Dear colleague,

A thick type I wire of radius a stays wholly superconducting until the total magnetic field somewhere on its surface reaches the thermodynamic critical field Hc. The total field is that of the current plus that of the magnet, as distorted by the wire. This is Silsbee's rule, and in an applied field H₀ it gives the critical currents

   Ic = 2πa Hc   (no applied field),   (1)

   Ic = 2πa √(Hc² − H₀²)   (axial field, H₀ ≤ Hc),   (2)

   Ic = 2πa (Hc − 2H₀)   (transverse field, H₀ ≤ Hc/2).   (3)

I derive them for you twice. The first route treats the wire as a body that excludes flux and asks when a normal region lowers the free energy. The second solves for the fields inside the metal and asks which way a boundary between the phases moves. After that I list what each route assumes, connect the threshold with resistance, and put in numbers for a model of your bond wire.

CONVENTIONS

Units are SI. Screening currents are counted as currents, so B = μ₀H everywhere, and neither the normal metal nor the surroundings are magnetic. The wire is a long, straight, circular cylinder along z. In its cross-section I use polar coordinates r and θ, with θ measured from the x axis toward the y axis. A source holds a current I ≥ 0 in the +z direction, and I abbreviate the field of that current at the surface as

   Hw = I/(2πa).

The applied field is uniform far from the wire, with a component H∥ along z and a component H⊥ ≥ 0 along x. The magnitude of the total field at the surface is Hs, a function of θ.

The temperature is uniform and fixed. At that temperature Hc is defined by the statement that, without a field, the free energy per unit volume of the normal phase exceeds that of the superconducting phase by μ₀Hc²/2. The critical current Ic is the current above which the normal phase grows inward from the surface.

FIRST DERIVATION: MAGNETOSTATICS AND FREE ENERGY

Take B = 0 throughout the superconductor. The normal component of B is continuous, so the field just outside is tangent to the surface. Outside the wire there is no current, and a field independent of z can be written as

   H = [I/(2πr)] eθ + H∥ ez − ∇φ,

where eθ and ez are unit vectors and φ is a single-valued solution of Laplace's equation. The first term has the circulation that Ampère's law demands. The second is uniform because a curl-free field independent of z has a constant z component. Both are already tangent to the wire.

The potential φ must tend to −H⊥ r cos θ far away and have ∂φ/∂r = 0 at r = a. The terms that can be added without changing the distant field fall as r⁻ⁿ and vary as cos nθ or sin nθ. The boundary condition removes all of them but the one in cos θ, and fixes its coefficient:

   φ = −H⊥ (r + a²/r) cos θ.

The components of the field outside are therefore

   Hr = H⊥ (1 − a²/r²) cos θ,
   Hθ = I/(2πr) − H⊥ (1 + a²/r²) sin θ,
   Hz = H∥.   (4)

At r = a the radial component vanishes and the transverse field is doubled, which gives

   Hs² = H∥² + (Hw − 2H⊥ sin θ)².   (5)

Now let a thin surface layer turn normal, so that the superconductor recedes by a small, smoothly varying depth w ≥ 0. The layer carries no steady current, since the superconductor beneath it shorts it out. The free energy F of the metal, not counting the field energy, rises by

   δF = (μ₀Hc²/2) ∮ w dS,

where the integral runs over the surface.

The field energy W changes as well, and the sources do work. Label the circuits of the wire and the magnet by j, with currents Iⱼ and linked fluxes Φⱼ. For a given shape of the superconductor the fluxes are linear in the currents, so W = ½ Σ Iⱼ Φⱼ. At fixed currents the sources deliver the work Σ Iⱼ δΦⱼ = 2δW. By the second law at fixed temperature, the recess forms spontaneously if the total free energy rises by less than this work, that is, if

   δG = δF + δW − 2δW = δF − δW

is negative.

To find δW, split space into the region V that was outside the superconductor before and the newly opened layer. Within V the change δH of the field has no curl and no circulation around any loop, because all the currents are unchanged. Hence δH = −∇χ with a single-valued χ. The first-order change of the energy in V is μ₀ times

   ∫ H·δH dV = −∫ div(χH) dV,

where I used div H = 0. By Gauss's theorem this is a surface integral. It vanishes on the old surface, to which H is tangent, and at infinity, where the fields of the closed circuits die away. What remains at first order is the energy of the opened layer, which is filled with the field Hs:

   δW = (μ₀/2) ∮ Hs² w dS.   (6)

You can check (6) on a uniform recess. Let a coaxial shell of radius b carry the return current and the fixed currents that make the applied field. Inside the shell the field is (4). Outside it the field is that of a line dipole, of magnitude H⊥(b² − a²)/r². Integrating μ₀H²/2 over both regions gives, per unit length,

   W = μ₀ [I² ln(b/a)/(4π) + π(b² − a²)(H∥²/2 + H⊥²)],

   −∂W/∂a = μ₀πa (Hw² + H∥² + 2H⊥²).

The second line equals μ₀/2 times the integral of (5) around the circumference, as (6) requires.

Putting δF and δW together,

   δG = (μ₀/2) ∮ (Hc² − Hs²) w dS.   (7)

If Hs < Hc all around the wire, every such recess raises G. If Hs > Hc on any strip of the surface, a shallow recess confined to that strip lowers G. The threshold is thus reached when the largest value of Hs equals Hc.

According to (5) the largest value lies on the line θ = −π/2, where the field of the current and the doubled transverse field point the same way. There the condition reads

   H∥² + (Hw + 2H⊥)² = Hc².

Solving for Hw and multiplying by 2πa gives

   Ic = 2πa [√(Hc² − H∥²) − 2H⊥],   (8)

valid for H∥² + 4H⊥² ≤ Hc². In a larger applied field the normal phase enters with no current at all. With H∥ = H⊥ = 0, (8) is (1). With H∥ = H₀ and H⊥ = 0 it is (2), and with H⊥ = H₀ and H∥ = 0 it is (3). An axial field adds to the field of the current in quadrature because the two are perpendicular all over the surface. A transverse field adds linearly because the two are parallel on the line that matters.

SECOND DERIVATION: FIELD PENETRATION AND THE MOTION OF A WALL

This time I impose no condition of flux exclusion and compare no free energies. Let the supercurrent density obey London's equation, j = −A/(μ₀λ²), where λ is the penetration depth and the vector potential A is taken in the London gauge. With Ampère's law this gives ∇²A = A/λ² and ∇²H = H/λ² in the metal. The field is continuous at r = a. The problem is linear, so the current and the two applied components can be treated separately and added.

Write p = a/λ. The symbols I₀( ) and I₁( ), with an argument, denote modified Bessel functions, which are the solutions regular on the axis. I need the identities I₀′(y) = I₁(y) and I₁′(y) + I₁(y)/y = I₀(y).

The transport current is axially symmetric, so its density is proportional to I₀(r/λ). By the second identity, the integral of 2πr I₀(r/λ) over the radius is 2πaλ I₁(p). Normalising to the total current I and integrating Ampère's law then gives

   jz = I · I₀(r/λ)/[2πaλ I₁(p)],   Hθ = Hw I₁(r/λ)/I₁(p).

The axial field is also symmetric. It joins the uniform outer field as

   Hz = H∥ I₀(r/λ)/I₀(p).

For the transverse field take A along z, with μ₀Hr = (1/r) ∂A/∂θ and μ₀Hθ = −∂A/∂r. The solutions with the angular dependence of the applied field are

   A = C I₁(r/λ) sin θ   for r < a,
   A = μ₀H⊥ (r − D/r) sin θ   for r > a.

Continuity of A and of its radial derivative requires

   C I₁(p)/a = μ₀H⊥ (1 − D/a²),
   C I₁′(p)/λ = μ₀H⊥ (1 + D/a²).

Adding the two equations and using the second identity gives C I₀(p)/λ = 2μ₀H⊥. Therefore

   C = 2μ₀H⊥λ/I₀(p),   D = a²(1 − 2g),   g = I₁(p)/[p I₀(p)].

The sum of the three solutions has, at the surface, the components

   Hr = 2gH⊥ cos θ,   Hθ = Hw − 2(1 − g)H⊥ sin θ,   Hz = H∥.

With q = −sin θ, the square of its magnitude is

   Hs² = H∥² + Hw² + 4g²H⊥² + 4(1 − g)Hw H⊥ q + 4(1 − 2g)H⊥² q².

Since 0 < I₁(p) < I₀(p), we have 0 < g < λ/a. For a > 2λ the coefficients of q and q² are then not negative, and the maximum is at q = 1:

   Hmax² = H∥² + [Hw + 2(1 − g)H⊥]².   (9)

In a thick wire, λ/a → 0, the quantity g tends to zero and λ drops out of (9).

It remains to find what field the superconductor can hold back. Suppose a wall between a thin normal skin and the superconducting interior lies just below the surface. Let its thickness and depth be small compared with a, so that it is flat on its own scale and its normal side sees the local field Hs of the thick wire. Let s be the coordinate across the wall, increasing into the metal, and let primes now denote d/ds.

Describe the wall by a real Ginzburg–Landau order parameter ψ, equal to 1 in the field-free superconductor and 0 in the normal phase. The vector potential lies in the plane of the wall, perpendicular to the field. Scale it as u = A/(√2 μ₀Hcλ), so that the local field has magnitude √2 λ|u′|Hc. The coherence length ξ is tied to the other parameters by √2 μ₀Hcλξ = ħ/(2e), with e the elementary charge. The model is defined by the free energy density, measured from the field-free normal phase,

   μ₀Hc² (−ψ² + ψ⁴/2 + ξ²ψ′² + u²ψ² + λ²u′²).

At ψ = 1 and u = 0 this equals −μ₀Hc²/2, so Hc has the meaning I gave it above. Let ψ relax with a time constant τ > 0, and let the field follow without delay. The Ginzburg–Landau equations are then

   τ ∂ψ/∂t = ξ²ψ″ + ψ − ψ³ − u²ψ,
   λ²u″ = ψ²u.   (10)

For the wall to separate two phases, the bulk normal phase must be stable against the regrowth of ψ. Take that phase as unbounded in s. There ψ is small and the field is uniform, so u = Hs s/(√2 λHc) up to its sign and the choice of origin. The linearised first equation is

   τ ∂ψ/∂t = ψ − (−ξ²ψ″ + u²ψ).

The operator in brackets is that of a harmonic oscillator. Its lowest eigenfunction is exp[−Hs s²/(2√2 λξHc)], with eigenvalue Hs/(√2 κHc), where κ = λ/ξ. Small disturbances of ψ in the unbounded normal phase decay if this eigenvalue exceeds 1. At Hs = Hc that requires κ < 1/√2, which is the type I condition.

Now take a wall of fixed shape moving at velocity v, so that ψ and u depend on s − vt and ∂ψ/∂t = −vψ′. A positive v means that the normal phase advances. Form the combination

   K = ξ²ψ′² + λ²u′² + ψ² − ψ⁴/2 − u²ψ².

Differentiating and collecting terms,

   K′ = 2ψ′(ξ²ψ″ + ψ − ψ³ − u²ψ) + 2u′(λ²u″ − ψ²u).

By (10) the first bracket is −τvψ′ and the second is zero, so K′ = −2τvψ′².

Deep in the superconductor ψ = 1, while u and both derivatives vanish, so K = 1/2. On the normal side ψ, ψ′ and uψ vanish, and K = λ²u′² = Hs²/(2Hc²). Integrating K′ across the wall gives

   1/2 − Hs²/(2Hc²) = −2τv ∫ ψ′² ds,

and hence

   v = (Hs²/Hc² − 1)/(4τ ∫ ψ′² ds).   (11)

The denominator is positive whatever the profile of the wall. For Hs < Hc the wall moves outward and the normal skin disappears. For Hs > Hc it moves inward. It stands still at Hs = Hc, a condition that contains none of τ, λ and ξ.

The normal phase therefore first advances when Hmax = Hc. Solving (9) for the current gives

   Ic = 2πa [√(Hc² − H∥²) − 2(1 − g)H⊥].   (12)

In the thick limit g → 0 this is (8), and the three choices of applied field give (1), (2) and (3) once more.

WHAT EACH ROUTE ASSUMES

Both routes take a long, straight, smooth and homogeneous wire of circular section, at uniform temperature and without trapped flux. The current is imposed by a source, the applied field is uniform, and the return lead adds no field at the wire. The factor 2 in (3) comes from the circular section, through (4) in one route and through the matching of A in the other.

The first route assumes complete flux exclusion, a sharp boundary between the phases, and thermodynamic equilibrium at fixed currents. It leaves the energy of the boundary out of δG, so it takes the entry of the normal phase to be decided by the bulk terms, with no nucleation barrier. Type I behaviour enters as the premise that the competing state is a macroscopic normal region. The route needs no relation between current and vector potential and no order parameter. The material enters through Hc alone, so the argument holds at any temperature at which these premises do.

The second route assumes more about the metal. It takes a local London relation for the field distribution, a free energy quartic in a local order parameter for the wall, and relaxation of that order parameter without eddy currents. At your temperature I adopt these as the definition of a model, with Hc, λ and ξ as its parameters. The route also assumes that a wall is already present just below the surface and moves with a fixed shape, that ψ vanishes in the skin between the wall and the surface, and that λ, ξ and the wall thickness are small compared with a. In return it derives the flux exclusion, the condition κ < 1/√2 for a stable bulk normal phase at Hc, and the direction in which the wall moves on either side of the threshold.

FROM THE THRESHOLD TO A RESISTANCE

Below Ic the whole section is superconducting and a steady current produces no voltage. Above Ic, in zero or axial field, the wire cannot remain lossless by retreating to a thinner core. A coaxial core of radius r₀ < a would short out the normal sheath and carry the whole current. Its surface field √[(I/(2πr₀))² + H∥²] would exceed Hc and would grow as the core shrank.

The same holds for a core of any section that is uniform along z. Outside such a core Hx − iHy is an analytic function of x + iy, and for H⊥ = 0 it vanishes at infinity. Its modulus must reach at least Hw somewhere on the circle r = a, because the circulation there is I. By the maximum modulus principle it then reaches at least Hw somewhere on the core. For I > Ic the total field at that place exceeds Hc, and the core recedes. If the lossless paths are taken to be such uniform cores, none survives, and the current must pass through normal metal. In this sense (1) and (2) mark the onset of resistance.

In a transverse field the threshold is set by Hw + 2H⊥, whereas the circulation argument guarantees a field of just Hw. What I have shown for (3) is thus that the normal phase first enters at that current, along the line θ = −π/2. This makes (3) a lower bound on the current at which you can see a voltage.

NUMBERS FOR YOUR WIRE

Your aluminium bond wire has a diameter of 25 µm and sits at 0.1 K. I represent it by a straight model wire with assumed round parameters: a transition temperature Tc = 1.2 K, a zero-temperature critical field μ₀Hc(0) = 10 mT, and a penetration depth λ = 50 nm. I also assume the law Hc(T) = Hc(0)(1 − T²/Tc²). The numbers that follow belong to this model and are not data on aluminium.

At your temperature the model has μ₀Hc = 9.93 mT. The relation between Hc, λ and ξ gives ξ = 469 nm and κ = 0.107, so the model is of type I. The ratios λ/a = 0.0040 and ξ/a = 0.037 are both below a tenth. Equation (1) gives Ic = 621 mA, and (2) and (3) give the following values.

   μ₀H₀ = 1 mT:   axial 618 mA,   transverse 496 mA
   μ₀H₀ = 2 mT:   axial 608 mA,   transverse 371 mA
   μ₀H₀ = 3 mT:   axial 592 mA,   transverse 246 mA
   μ₀H₀ = 4 mT:   axial 568 mA,   transverse 121 mA

The axial threshold reaches zero at 9.93 mT and the transverse one at 4.97 mT. Keeping g = 0.00399 in (12), with the wall still treated as flat, raises the transverse value by 4πa gH⊥, which is 2.0 mA in the last row.

If the field makes an angle α between 0 and π/2 with the wire, put H∥ = H₀ cos α and H⊥ = H₀ sin α in (8). The threshold then reaches zero at H₀ = Hc/√(1 + 3 sin²α), and its initial slope is dIc/dH₀ = −4πa sin α. A misalignment thus acts at first order in H₀, while a purely axial field acts at second order. At 2 mT a tilt of 0.1 rad lowers the model's threshold from 608 mA to 583 mA, a larger drop than the aligned field itself produces.

Compared with an axial field, a tilted or transverse field of the same strength gives a lower threshold, as the plot of (8) against H₀/Hc shows for the model wire of diameter 25 µm at 0.1 K, where μ₀Hc = 9.93 mT. All four curves start at 621 mA, but the axial one starts flat and reaches zero only at Hc, while the transverse one falls along a straight line to zero at Hc/2. The curves for α = 0.1 rad and α = π/6 lie between these two and slope downward from the start.

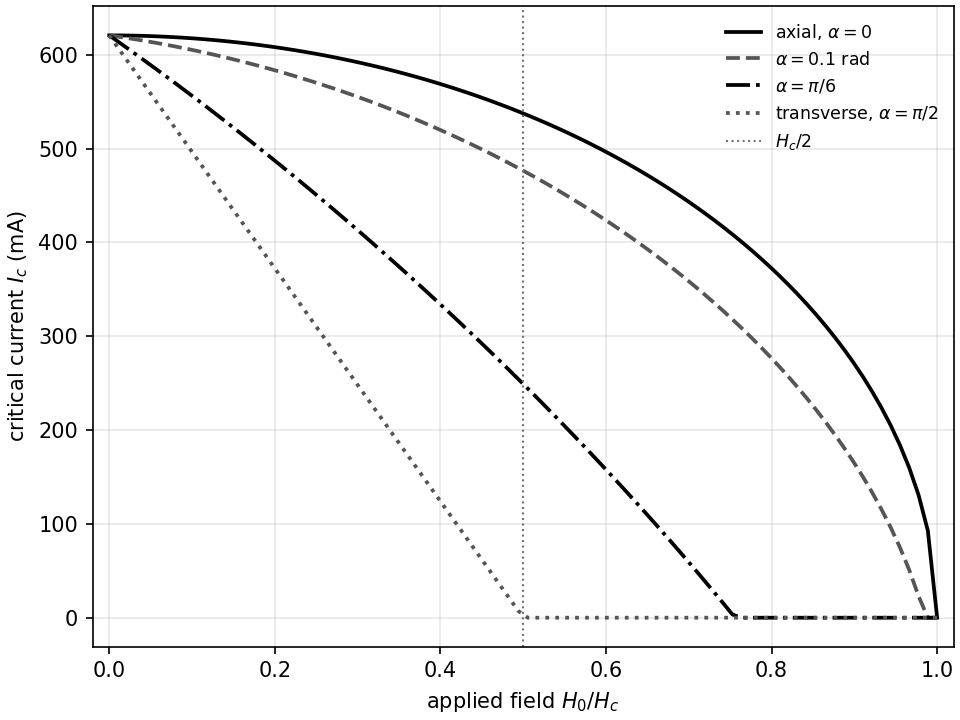

In a transverse field the threshold falls along a straight line of slope −4πa, which for your diameter is a loss of 125 mA for each mT of μ₀H₀. This slope contains none of the assumed parameters. If your wire meets the assumptions listed above and you detect the first entry of the normal phase, rather than the onset of voltage, you can test (3) against the diameter alone, and then obtain the critical field of your own wire from the zero-field threshold as Hc = Ic/(2πa).